\section*{Localised orbitals from selected columns of the density matrix}

\textbf{Conventions.} A grid has $N$ points $r$ and volume element $\Delta V$. The matrix $\Psi$ ($N\times n$) holds the $n$ occupied orbitals as $\Psi_{rk}=\sqrt{\Delta V}\,\psi_k(r)$, with $\Psi^{H}\Psi=I$. The spin-free density matrix is $P=\Psi\Psi^{H}$. For a list $C$ of $n$ grid points, $P[:,C]$ holds the columns of $P$ at those points, and $A=P[C,C]$ holds the rows of these columns at the same points.

\subsection*{Problem 1. What is a column of $P$?}
Show that the columns $P[:,C]$ lie in the occupied space, and find their overlap matrix.

\emph{Predict first: do you need a new sum over the grid?}

\textbf{Solution.} Since $P[:,C]=\Psi\,\Psi[C,:]^{H}$, each column is a combination of occupied orbitals. From $P^{H}=P$ and $P^{2}=P$,
\begin{equation}
P[:,C]^{H}P[:,C]=(P^2)[C,C]=P[C,C]=A .
\end{equation}
The overlaps are entries of $P$ itself. If $A$ is invertible, the $n$ columns are independent and span the occupied space.

\subsection*{Problem 2. Which columns?}
Column-pivoted QR of $\Psi^{H}$ picks the column of largest norm, projects it out of all the others, and repeats. Express this through $P$, and show that the first $n$ pivots give an invertible $A$.

\emph{Predict: will the pivots change if the orbitals are mixed by a unitary matrix?}

\textbf{Solution.} Columns $r$ and $s$ of $\Psi^{H}$ have inner product $P_{rs}$. Let $R_0=P$, and let $R_k$ hold the inner products after $k$ projections. Projecting out pivot $c$ gives
\begin{equation}
R_{k+1}=R_k-\frac{R_k[:,c]\,R_k[c,:]}{R_k[c,c]},\qquad c=\arg\max_r R_k[r,r].
\end{equation}
Each step lowers the rank by one. For $k<n$ the positive semidefinite $R_k$ is therefore nonzero, and its largest diagonal entry is positive. These steps are Gaussian elimination on $A$, so $\det A$ is the product of the $n$ pivot values and is positive.

The replacement $\Psi\to\Psi V$ with unitary $V$ leaves $P$ unchanged. With a fixed rule for ties, here the lowest index, it also leaves $C$ unchanged.

\subsection*{Problem 3. Make them orthonormal}
Orthonormalise the columns without favouring any of them, and find the rotation that links them to $\Psi$.

\emph{Predict: which power of $A$ must multiply $P[:,C]$?}

\textbf{Solution.} Use the positive inverse square root:
\begin{equation}
\Phi=P[:,C]\,A^{-1/2},\qquad \Phi^{H}\Phi=A^{-1/2}A\,A^{-1/2}=I .
\end{equation}
Set $X=\Psi[C,:]^{H}$. Then $A=X^{H}X$ and
\begin{equation}
\Phi=\Psi U,\qquad U=X(X^{H}X)^{-1/2},
\end{equation}
so $U$ is the unitary polar factor of $X$. The formula for $\Phi$ contains $P$ and $C$ alone, hence $\Phi$ is gauge independent.

\subsection*{Problem 4. Does $\Phi$ inherit the decay of $P$?}
Assume $|P_{rc}|\le K e^{-\gamma|r-c|}$ for every $c$ in $C$. Choose a scale $\lambda>0$ and a rate $0<\mu<\gamma$, put $B=I-A/\lambda$, and assume
\begin{equation}
q=\max_i\sum_j |B_{ij}|\,e^{\mu|c_i-c_j|}<1 .
\end{equation}
Bound the orbital $\Phi_j(r)$.

\emph{Predict: what could spoil the decay, the columns or the factor $A^{-1/2}$?}

\textbf{Solution.} The columns decay by assumption, so $A^{-1/2}$ needs the work. By the triangle inequality the weighted row sums of $B^k$ are at most $q^k$, hence $|(B^k)_{ij}|\le q^k e^{-\mu|c_i-c_j|}$. The binomial series gives
\begin{equation}
A^{-1/2}=\lambda^{-1/2}\sum_{k\ge0}\binom{2k}{k}\frac{B^k}{4^k},\qquad
|(A^{-1/2})_{ij}|\le\frac{e^{-\mu|c_i-c_j|}}{\sqrt{\lambda(1-q)}} .
\end{equation}
Multiplying by the columns and using the triangle inequality once more,
\begin{equation}
|\Phi_j(r)|\le\frac{K\,e^{-\mu|r-c_j|}}{\sqrt{\lambda(1-q)}}\sum_i e^{-(\gamma-\mu)|r-c_i|}
\le\frac{nK\,e^{-\mu|r-c_j|}}{\sqrt{\lambda(1-q)}} .
\end{equation}
Each orbital decays around its own point $c_j$, at least at the rate $\mu$. The premise $q<1$ also bounds the condition number of $A$ by $(1+q)/(1-q)$, because the eigenvalues of $B$ lie between $-q$ and $q$.

\subsection*{Problem 5. What does it cost?}
Count multiplications for real orbitals.

\emph{Predict: must the full $N\times N$ matrix $P$ be formed?}

\textbf{Solution.} No. Work on $\Psi^{H}$, whose columns have length $n$. Each of the $n$ projections takes $n$ multiplications per column for an inner product and $n$ for the subtraction, together $2Nn^2$. The product $\Psi U$ adds $Nn^2$:
\begin{equation}
2Nn^2+Nn^2=3Nn^2 .
\end{equation}
Updating the norms takes $O(Nn)$ and the polar factor $O(n^3)$. As $n\le N$, the total is $O(Nn^2)$. Forming $P$ as a plain matrix product would take $N^2n$, which is $N/(3n)$ times the count above. For four orbitals on a cubic grid with 20 points per edge, this ratio is 667.

\subsection*{Problem 6. Water on eight grid points, wells off}
Model H$_2$O by its eight valence electrons in four doubly filled orbitals. Put O at the centre of a cube whose eight vertices are the grid points, and H at two vertices joined by a face diagonal. The H--O--H angle is then 109.5 degrees. Take an assumed O--H distance $d=0.1$ nm, so the grid spacing is $a=2d/\sqrt3$. Orbitals vanish outside the cube.

A spherical O potential is equal at all vertices. With the diagonal of the finite-difference kinetic energy it forms a constant, taken as the zero of energy. What remains is a coupling $-t$ along each edge, with $t=\hbar^2/(2m_ea^2)=2.86$ eV. First omit the H potentials. Find $P$ and $\Phi$.

\emph{Predict: which four vertices belong together?}

\textbf{Solution.} Label each vertex by signs $s=(s_x,s_y,s_z)$. The functions $1,s_x,s_y,s_z$, divided by $\sqrt8$, have energies $-3t,-t,-t,-t$. The products of two signs have energy $+t$, and the product of three has $+3t$. The first four are filled, so
\begin{equation}
P_{ss'}=\frac{1+s\cdot s'}{8} .
\end{equation}
The diagonal is $1/2$. Edge neighbours give $1/4$, ends of a face diagonal $0$, and opposite vertices $-1/4$. After one pivot, the vertices across a face diagonal keep $1/2$ while all others drop to $3/8$. The pivots therefore form a tetrahedron, with
\begin{equation}
A=\tfrac12 I,\qquad \Phi=\sqrt2\,P[:,C] .
\end{equation}

\subsection*{Problem 7. Water with its hydrogen wells}
Lower the energy at the two H vertices by an assumed $v=2$ eV. Number the vertices H$_1$, H$_2$, then L$_1$, L$_2$ (the other two vertices of the same tetrahedron), then the remaining four. Run the whole procedure.

\emph{Predict the pivot order before reading on.}

\textbf{Solution.} Let $M$ be the Hamiltonian divided by $t$. It has four negative and four positive eigenvalues. The iteration $S\to\frac12(S+S^{-1})$, started from $M$, sends them to $-1$ and $+1$, so $P=\frac12(I-S)$ in the limit. The recursion of Problem 2 then selects:

\begin{center}
\begin{tabular}{lcccc}
Pivot & H$_1$ & H$_2$ & L$_1$ & L$_2$\\
$R_k[c,c]$ & 0.633 & 0.631 & 0.506 & 0.506
\end{tabular}
\end{center}

The wells draw the first two pivots to the hydrogens. The ties H$_1$/H$_2$ and L$_1$/L$_2$ follow from symmetry and are settled by the lowest index.

The condition number of $A$ is 1.33. With $\lambda=A_{11}$ and $\mu=1/a$, Problem 4 gives $q=0.428$, which is below 1, so its bound on $A^{-1/2}$ applies.

\emph{Predict: how much of $\Phi_1$ sits on H$_1$, and how much on H$_2$?}

The matrix $\Phi=P[:,C]A^{-1/2}$ gives
\begin{equation}
|\Phi_1(\mathrm{H}_1)|^2=0.632,\qquad |\Phi_3(\mathrm{L}_1)|^2=0.507,
\end{equation}
while $\Phi_1$ has 0.043 percent of its weight on H$_2$. The centre of $|\Phi_1|^2$, projected on the O--H$_1$ direction, lies 0.0649 nm from O towards H$_1$.

Compare the energy eigenfunctions. The four filled levels are distinct, so each eigenfunction is even or odd under the reflection that exchanges the hydrogens. It has equal weight on both, hence at most $1/2$ on either one. $\Phi_1$ exceeds this limit on H$_1$. Within the model, selected columns have turned four symmetry-adapted orbitals into two with more than half their weight on one hydrogen each and two with more than half their weight on L$_1$ and L$_2$ respectively, with the same $P$.

The plot below shows the weights of $\Phi_1$ on H$_1$ and of $\Phi_3$ on L$_1$ against the well depth $v$, with the O--H distance held at 0.1 nm. Both start from the value 1/2 found without wells. Deeper wells draw $\Phi_1$ steadily onto its hydrogen, above the limit for the energy eigenfunctions, while the weight of $\Phi_3$ on L$_1$ hardly changes.

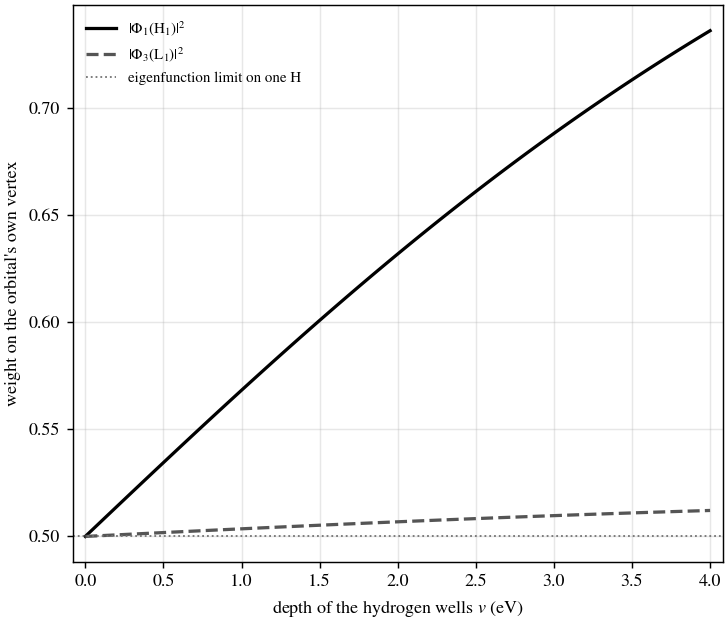

